\section*{A wrong attempt: the surface dipole from the electrons alone}

\textbf{Lecturer.} Your comparison of W(110) with W(100) is wrong. State its model first, because we shall keep the model and repair the argument.

\textbf{Student.} In place of tungsten I take a semi-infinite crystal with assumed properties: a body-centred cubic lattice of cube edge $a=3.2$~\AA, singly charged point ions, and one mobile electron per ion. The numbers that follow are the model's, not tungsten's. The mean electron density is $n_0=2/a^3$, and the planes parallel to the surface have spacing $d=a/\sqrt2$ for (110) and $d=a/2$ for (100).

The $z$ axis points outward. The ion planes lie at $z=-d/2,-3d/2,\dots$, each with $n_0d$ ions per unit area. The electron density is $n_0$ inside and falls linearly to zero between $z=-w/2$ and $z=w/2$, with an assumed width $w=3.0$~\AA\ on both facets. There is no applied field. I use SI units with $e>0$ and abbreviate $K=e^2n_0/\varepsilon_0=11.0$~eV/\AA$^2$.

\textbf{Lecturer.} Let $n(z)$ and $n_+(z)$ be the electron and ion number densities, averaged parallel to the surface and then over a window of width $d$ centred on $z$. Each ion plane spreads into a slab of thickness $d$, so $n_+=n_0$ for $z<0$ and $n_+=0$ for $z>0$. For the electrons, $p=-n'/n_0$ is the convolution of two normalised boxes of widths $w$ and $d$. It vanishes for $|z|>(w+d)/2$, and since variances add under convolution,
\begin{equation}
\int p\,dz=1,\qquad \int zp\,dz=0,\qquad \int z^2p\,dz=\sigma^2=\frac{w^2+d^2}{12}.
\label{eq:moments}
\end{equation}
Let $U(z)$ be the electrostatic energy of an electron, averaged in the same way. We want the step $D=U(+\infty)-U(-\infty)$.

\textbf{Student.} Here is the attempt. The electrons spill out while the ions stay put, so I drop the ions and take the first moment of the electrons. That integral diverges in the interior, so I cut it at a depth $L\ge(w+d)/2$:
\begin{equation}
\tilde D=\frac{e^2}{\varepsilon_0}\int_{-L}^{\infty}z\,n(z)\,dz\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}
Integration by parts with Eq.~\eqref{eq:moments} gives
\begin{equation}
\tilde D=\frac K2\left(\sigma^2-L^2\right).
\label{eq:wrongvalue}
\end{equation}
I keep two atomic layers on each facet, $L=2d$, which meets the condition on $L$. Then $\tilde D_{110}=-106.6$~eV and $\tilde D_{100}=-51.2$~eV. Taking their difference as the difference of work functions, I conclude that (110) lies lower by $55.4$~eV.

\section*{The symptom}

\textbf{Lecturer.} Measure your moment from a point $z_0$, leaving every charge and the cut where they are. The region holds $\int_{-L}^\infty n\,dz=n_0L$ electrons per unit area, so replacing the factor $z$ by $z-z_0$ gives
\begin{equation}
\tilde D(z_0)=\frac K2\left(\sigma^2-L^2\right)-KLz_0.
\label{eq:origin}
\end{equation}
With your cut $L=2d$, three origins give these values in eV:

\begin{center}
\begin{tabular}{lrrr}
Origin & $\tilde D_{110}$ & $\tilde D_{100}$ & Difference\\
\hline
Background edge, $z_0=0$ & $-106.6$ & $-51.2$ & $-55.4$\\
Outer ion plane, $z_0=-d/2$ & $-50.0$ & $-23.0$ & $-27.1$\\
The cut, $z_0=-2d$ & $119.6$ & $61.9$ & $57.7$
\end{tabular}
\end{center}

An energy difference between interior and vacuum cannot depend on the origin of a coordinate. Yours does, and even the order of the facets reverses.

\textbf{Student.} Then I fix $z_0=0$ by convention.

\textbf{Lecturer.} The cut still gives you away. Moving it deeper adds neutral bulk layers and changes nothing at the surface, yet Eq.~\eqref{eq:wrongvalue} falls without bound as $-KL^2/2$.

\section*{The faulty line}

\textbf{Student.} But my integration by parts is right, and the ions do not move.

\textbf{Lecturer.} The integration is right; the faulty line is Eq.~\eqref{eq:wrong}. A fixed charge still produces a field. With the electrons as the sole source, Poisson's equation would give $U''=-K$ throughout the interior, leaving no constant level from which to measure $D$. You took the moment of a charged layer, and such a moment shifts with the origin in proportion to the net charge.

\section*{The mended derivation}

\textbf{Lecturer.} The charge density is $e(n_+-n)$, and $U=-e\phi$ for an electrostatic potential $\phi$. Averaging commutes with differentiation, so Poisson's equation reads
\begin{equation}
U''(z)=-\frac{e^2}{\varepsilon_0}\left[n(z)-n_+(z)\right].
\label{eq:poisson}
\end{equation}
The averaged field vanishes deep inside and in the vacuum. One integration therefore requires $\int(n-n_+)\,dz=0$, which the model satisfies: above the cut, each density integrates to $n_0L$. Now write $D=\int U'\,dz$ and integrate by parts. The boundary term $(z-z_0)U'$ vanishes at both ends, leaving $D=-\int(z-z_0)U''\,dz$. Neutrality removes the term in $z_0$, so
\begin{equation}
D=\frac{e^2}{\varepsilon_0}\int_{-\infty}^{\infty}z\left[n(z)-n_+(z)\right]dz.
\label{eq:dipole}
\end{equation}
No cut is needed, because the integrand vanishes in the interior.

\textbf{Student.} Then what I omitted is the moment of the background,
\begin{equation}
\frac{e^2}{\varepsilon_0}\int_{-L}^{0}(z-z_0)\,n_0\,dz=-KL\left(\frac L2+z_0\right)=\tilde D(z_0)-D.
\label{eq:error}
\end{equation}
Subtracting it from Eq.~\eqref{eq:origin} removes both $L$ and $z_0$:
\begin{equation}
D=\frac{K\sigma^2}{2}=\frac{K}{24}\left(w^2+d^2\right).
\label{eq:model}
\end{equation}
But the term in $d^2$ came from your averaging window. Is the facet dependence an artefact?

\textbf{Lecturer.} Check it without the window. The region $z>-2d$ is neutral, so the field vanishes at $z=-2d$, midway between two ion planes. The electrons in that region have moment $n_0(w^2/24-2d^2)$ and its two ion planes have moment $-2n_0d^2$. The step from that midpoint to the vacuum is thus $Kw^2/24$. Between interior planes the energy lies $Kx^2/2$ below its midpoint value, where $x$ is the distance from the midpoint. Its mean over $|x|<d/2$ is therefore $Kd^2/24$ lower, and the two pieces add up to Eq.~\eqref{eq:model}.

\textbf{Student.} And why should a difference in $D$ be the whole difference in work function?

\textbf{Lecturer.} The work function $\Phi$ takes an electron from the Fermi level $\mu$ to rest in the vacuum outside the facet. Define $\bar\mu=\mu-U(-\infty)$, the bulk chemical potential measured from the mean interior electrostatic energy. Then
\begin{equation}
\Phi=U(+\infty)-\mu=D-\bar\mu.
\label{eq:work}
\end{equation}
In the interior, an average over a plane and one spacing is the volume average, whichever plane we choose. Hence $\bar\mu$ is a property of the bulk, and facets of one metal differ only through $D$. Since $d_{110}^2-d_{100}^2=a^2/4$, the model gives
\begin{equation}
\Phi_{110}-\Phi_{100}=\frac{Ka^2}{96}=\frac{e^2}{48\,\varepsilon_0a}=1.18\ \text{eV}.
\label{eq:difference}
\end{equation}

\section*{The size of the error}

\textbf{Student.} The mended steps are $D_{110}=6.50$~eV and $D_{100}=5.32$~eV. With an assumed $\bar\mu=1.0$~eV, the work functions are $5.50$~eV and $4.32$~eV. By Eq.~\eqref{eq:error} my attempt lowered each by $2Kd^2$, that is, by $113.1$~eV on (110) and $56.5$~eV on (100), and made both negative. My facet difference was
\begin{equation}
\tilde D_{110}-\tilde D_{100}=\frac{Ka^2}{96}-\frac{Ka^2}{2}=-47\,\frac{Ka^2}{96},
\end{equation}
which has the wrong sign and is 47 times too large in magnitude. Still, my error vanishes for $z_0=-L/2$, and it cancels between the facets if they share $L$ and $z_0$.

How far does the choice of origin carry my attempt from the true step? I plot $\tilde D$ and $D$ against $z_0/d$, keeping $a=3.2$~\AA, $w=3.0$~\AA\ and $L=2d$ on each facet. The mended steps stay level, only $1.18$~eV apart, while each of my sloping lines meets its true value only at $z_0=-L/2$, and close to that point the two lines cross and reverse the order of the facets.

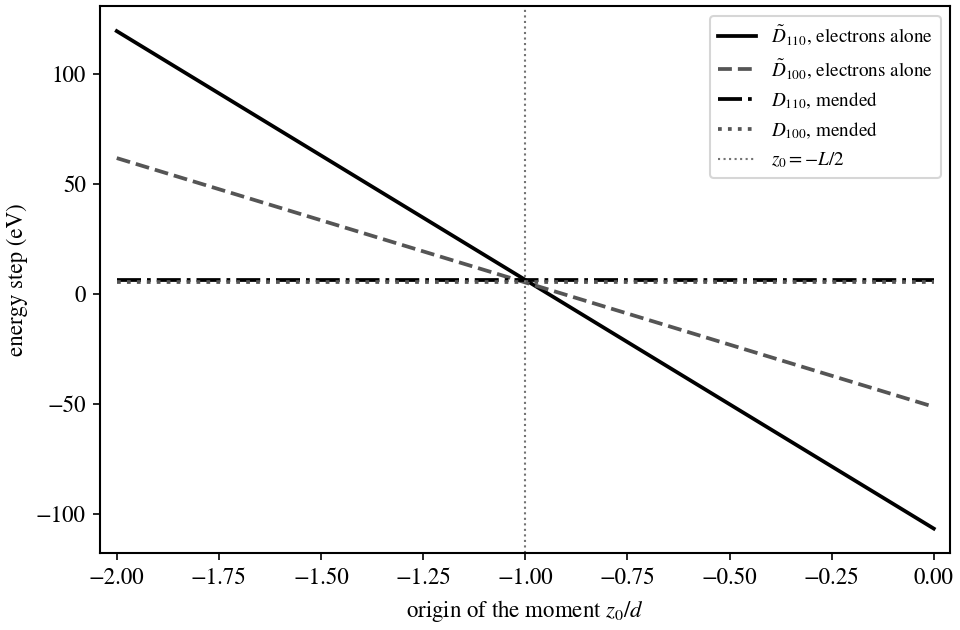

\textbf{Lecturer.} The first choice puts the origin at the centroid of the retained background, and the second makes the two omitted moments equal. Both measure lengths from the background edge, so both bring $n_+$ back in. With a common cut $L=\sqrt2\,a$, misplacing the (110) origin outward by $a^2/(96L)=0.0236$~\AA\ erases the entire facet difference. Equation~\eqref{eq:dipole} gives $1.18$~eV for any choice of the two origins, with the higher work function on the model's (110) facet.